LDA and gradient surface energies of a Fermi-function profile, with a faulty conversion to erg/cm²

1. Statement

Premises. A uniform positive background of density nb = 3/(4π rs³) fills the half-space z < 0. It is neutralized by a spin-unpolarized electron gas whose density is prescribed as

n(z) = nb f(z/a),  f(x) = 1/(1 + exp x),  (1)

with a width a > 0. Electrical quantities are Gaussian. Unless a unit or the factor e² is written out, formulas are in Hartree atomic units, ħ = m = e = 1, where m is the electron mass. The unit of length is the bohr, a₀ = ħ²/(me²), and the unit of energy is the hartree, Eh = e²/a₀.

The exchange energy in the local density approximation (LDA) is

Ex^LDA = ∫ n εx(n) d³r,  εx(n) = −Ax n^(1/3) = −3kF/(4π),  (2)

with kF = (3π²n)^(1/3) and Ax = (3/4)(3/π)^(1/3) = 0.7386. The second-order gradient terms of a generalized gradient approximation are defined by

Ex^grad = μ ∫ n εx(n) s² d³r,  Ec^grad = β ∫ n t² d³r,  (3)

where s = |∇n|/(2kF n), t = |∇n|/(2ks n) and ks = (4kF/π)^(1/2). The coefficients μ and β are taken to be positive and independent of the density. The surface energy σ belonging to each of these energies is its excess, per unit area, over the value for the same number of electrons in the uniform gas of density nb.

Result. The LDA exchange surface energy is

σx^LDA = I Ax nb^(4/3) a,  I = 3 − π/(2√3) − (3/2) ln 3 = 0.4452.  (4)

The gradient terms add

σ^grad = (π²β/3 − μ) G,  G = (9/10) C nb^(2/3)/a,  C = 3/[16π(3π²)^(1/3)].  (5)

The exchange part, σx^grad = −μG, is negative, and the correlation part, σc^grad = (π²β/3)G, is positive. They cancel when μ = π²β/3. A value obtained from (4) or (5) is converted to laboratory units with

K = Eh/a₀² = 1.557 × 10⁶ erg/cm²,  (6)

and the unit erg/cm² is the same as mJ/m².

These results hold for the profile (1) and the functionals (2) and (3), at any nb > 0 and a > 0. The sum S = σx^LDA + σ^grad used below contains neither the local correlation energy nor gradient terms beyond second order.

Worked case. Li is represented by this uniform-background model with the given density parameter rs = 3.25. The width a = 0.8 bohr and the coefficients μ = 10/81 and β = 0.0667 are assumed parameters, so the surface energies below are those of the model. They are σx^LDA = 543.6 erg/cm² and σ^grad = 118.2 erg/cm².

2. The wrong attempt

This attempt is wrong. One of its five lines contains a false premise, and the values in its last line are not to be used.

(W1) The bulk density is nb = 3/(4π rs³) = 0.006954, which gives nb^(4/3) = 0.001327 and nb^(2/3) = 0.03643 in atomic units.

(W2) Equation (4) gives σx^LDA = 3.492 × 10⁻⁴ in atomic units.

(W3) With C = 0.01929, equation (5) gives G = 7.907 × 10⁻⁴. Hence σx^grad = −9.762 × 10⁻⁵ and σc^grad = 1.735 × 10⁻⁴ in atomic units.

(W4) "The atomic unit of energy is the rydberg, 13.61 eV or 2.180 × 10⁻¹¹ erg, and the atomic unit of length is 5.292 × 10⁻⁹ cm. One atomic unit of surface energy is the first divided by the square of the second, K′ = 7.784 × 10⁵ erg/cm²."

(W5) Multiplication by K′ gives the wrong answer: σx^LDA = 271.8 erg/cm², σx^grad = -76.0 erg/cm², σc^grad = 135.1 erg/cm², and S = 330.9 erg/cm².

3. The symptom

The LDA value in (W5) lies below a lower bound that follows from (1) and (2) and can be evaluated without any atomic unit of energy.

The bound. Let B = nb a |εx(nb)|, the magnitude of the exchange energy per unit area of a bulk layer of thickness a. Then

B/3 < σx^LDA < B.  (7)

Proof. By the definition of the surface energy, each electron contributes the difference between its local exchange energy and the bulk one. With x = z/a and εx(n) = −|εx(nb)| f^(1/3),

σx^LDA = ∫ n [εx(n) − εx(nb)] dz = B ∫ f (1 − f^(1/3)) dx,  (8)

where both integrals run over the whole axis. Put u = f^(1/3), so that 0 < u < 1. The factorization 1 − f = (1 − u)(1 + u + u²), whose last factor lies between 1 and 3, gives

(1 − f)/3 < 1 − f^(1/3) < 1 − f.

Differentiation of (1) gives

df/dx = −f(1 − f),  (9)

and f falls from 1 to 0 along the axis, so ∫ f(1 − f) dx = 1. Multiplying the double inequality by f and integrating proves (7).

Evaluation in centimetres and ergs. With the charge written out, |εx(nb)| = 3e²kb/(4π), where kb = (3π²nb)^(1/3) is the bulk Fermi wave number and e² = 2.307 × 10⁻¹⁹ erg cm. The worked case has

nb = 4.693 × 10²² cm⁻³,
a = 4.233 × 10⁻⁹ cm,
kb = 1.116 × 10⁸ cm⁻¹,
|εx(nb)| = 6.146 × 10⁻¹² erg.

The product is B = 1221.1 erg/cm², so (7) requires σx^LDA to exceed 407.0 erg/cm². The attempt found 271.8 erg/cm². Its ratio to B is 0.223, which is less than 1/3. No evaluation of the integral in (8) can give this value.

The values of σx^LDA converted with K and with K′ are compared with the bounds B and B/3 of (7) as the width a varies at fixed rs = 3.25, with the worked case marked at a = 0.8 bohr. All four quantities are proportional to a. At every width, the value obtained with K therefore lies between the bounds, and the value obtained with K′ lies below the lower one.

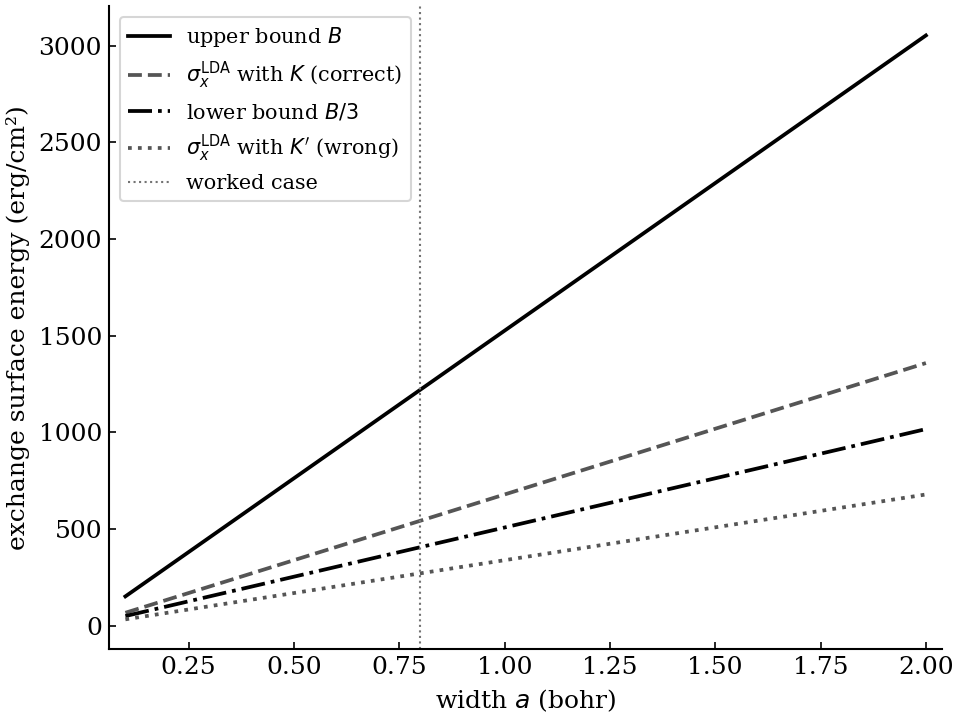

Locating the fault. Equation (4) can be written as σx^LDA = IB, and with the value of B just found it gives 543.6 erg/cm². This is twice the value in (W5). Both evaluations use the same formula, the same I and the same density and width. They differ in the route to ergs, and that route is line (W4).

Checks that miss the fault. A common positive factor leaves the signs of the terms, their powers of nb and a, and their cancellation at μ = π²β/3 unchanged. It also drops out of the ratio of (5) to (4). Since C/Ax = 1/[4(3π²)^(2/3)], that ratio is

σ^grad/σx^LDA = 9(π²β/3 − μ)/[40 I (kb a)²].  (10)

It equals 0.217 for the wrong values and for the right ones. The wrong conversion therefore passes each of these checks, whereas (7) tests the absolute scale.

4. The faulty line

The faulty line is (W4). The rydberg is

Ry = ħ²/(2ma₀²) = e²/(2a₀) = Eh/2,

so the factor used there is K′ = Ry/a₀² = K/2. Lines (W2) and (W3) rest on (2) and (3), which are written with e² = 1. Their results are numbers of hartrees per square bohr, and (W4) reads them as numbers of rydbergs per square bohr.

If energies are counted in rydbergs and lengths in bohrs, then e², which is twice the product of a₀ and Ry, has the numerical value two. The right-hand sides of (4) and (5) must then be doubled, after which K′ is the correct factor. The attempt combines the formulas of one system of units with the conversion factor of the other.

The mended line reads: the unit of energy in (2) and (3) is the hartree, 27.21 eV or 4.360 × 10⁻¹¹ erg, and division by a₀² = 2.800 × 10⁻¹⁷ cm² gives K = 1.557 × 10⁶ erg/cm².

5. The mended derivation

Step 1: neutrality. The profile obeys f(−x) = 1 − f(x). The electrons missing from z < 0 therefore equal in number those present at z > 0, and the surface is neutral with the background edge at z = 0. Subtracting εx(nb) for each electron, as in (8), is then the same as subtracting the bulk energy density nb εx(nb) over the half-space z < 0.

Step 2: the LDA integral. In atomic units B = Ax nb^(4/3) a. By (9), dx = −df/[f(1 − f)], and the last integral in (8) becomes

I = ∫₀¹ (1 − f^(1/3))/(1 − f) df = ∫₀¹ 3u²/(1 + u + u²) du,

where f = u³ in the second form. The integrand splits as

3u²/(1 + u + u²) = 3 − (3/2)(2u + 1)/(1 + u + u²) − (3/2)/(1 + u + u²).

The first term integrates to 3. The second is a logarithmic derivative and integrates to −(3/2) ln 3. For the third,

∫₀¹ du/(1 + u + u²) = (2/√3)[arctan √3 − arctan(1/√3)] = π/(3√3),

so it contributes −π/(2√3). The three contributions add up to the I of (4). The result is positive because every electron of the profile sits at a density below nb, where εx is less negative than in the bulk.

Step 3: the gradient coefficients. Equation (2) gives Ax = 3(3π²)^(1/3)/(4π), and the definition of s gives s² = |∇n|²/[4(3π²)^(2/3) n^(8/3)]. The exchange integrand in (3) is therefore

μ n εx s² = −μ C |∇n|²/n^(4/3).

For correlation, ks² = 4kF/π gives t² = π|∇n|²/(16 kF n²). Hence

β n t² = {πβ/[16(3π²)^(1/3)]} |∇n|²/n^(4/3) = (π²β/3) C |∇n|²/n^(4/3).

The two integrands are multiples of the same function, with opposite signs. Their cancellation at μ = π²β/3 thus takes place point by point, for any density profile.

Step 4: the gradient integral. The gradient terms vanish in the uniform gas, so there is no bulk value to subtract. By (1) and (9), dn/dz = −(nb/a) f(1 − f), and

∫ (dn/dz)² n^(−4/3) dz = (nb^(2/3)/a) ∫ f^(2/3)(1 − f)² dx.

The integrand on the right decays as exp(−2x/3) in the vacuum and as exp(2x) in the bulk, so the integral converges at both ends. The change of variable used in step 2 gives

∫ f^(2/3)(1 − f)² dx = ∫₀¹ f^(−1/3)(1 − f) df = 3/2 − 3/5 = 9/10.

Together with step 3 this proves (5).

Step 5: the unit. With dimensions restored, εx = −Ax e² n^(1/3) and s is a pure number, so both exchange terms carry the factor e². The correlation term carries the factor Eh, and its screening wave number obeys ks² = 4kF/(πa₀), which puts a factor a₀ into t². Since Eh a₀ = e², this term carries e² as well. Thus

σx^LDA = I Ax e² nb^(4/3) a,  G = (9/10) C e² nb^(2/3)/a.

Both nb^(4/3) a and nb^(2/3)/a are inverse cubes of a length. When lengths are counted in bohrs, each surface energy is a pure number times e²/a₀³ = Eh/a₀². This proves (6). Lines (W1) to (W3) stand, and their results are to be multiplied by K.

6. The size of the error

Since K′ = K/2, every surface energy in (W5) has half its correct magnitude, whatever the values of rs, a, μ and β. For the model of Li with rs = 3.25 and a = 0.8 bohr the values are as follows, in erg/cm², with the error defined as the wrong value minus the correct one.

Term | Wrong | Correct | Error
σx^LDA | 271.8 | 543.6 | -271.8
σx^grad | -76.0 | -152.0 | 76.0
σc^grad | 135.1 | 270.1 | -135.1
σ^grad | 59.1 | 118.2 | -59.1
S | 330.9 | 661.8 | -330.9

The error in the LDA term is larger in magnitude than the whole net gradient correction, by a factor of 2.30. By (4) and (5), the absolute error of the LDA term grows in proportion to a, and that of each gradient term in proportion to 1/a.

A different width cannot repair the terms together. With K′ in place of K, the correct LDA term is recovered at the width 2a, and the correct gradient terms at the width a/2.

A different exchange coefficient can restore the sum, at the cost of a sign. Suppose that K′ is kept and μ is replaced by a value μ′ chosen to reproduce the correct S. By (5), the sum in atomic units changes to S + (μ − μ′)G, and the condition is K′[S + (μ − μ′)G] = KS. With K′ = K/2, its solution is

μ′ = μ − S/G = −0.414.

This value is negative. A coefficient fitted with the wrong conversion would make the gradient exchange term −μ′G positive in this model, opposite in sign to the term it replaces.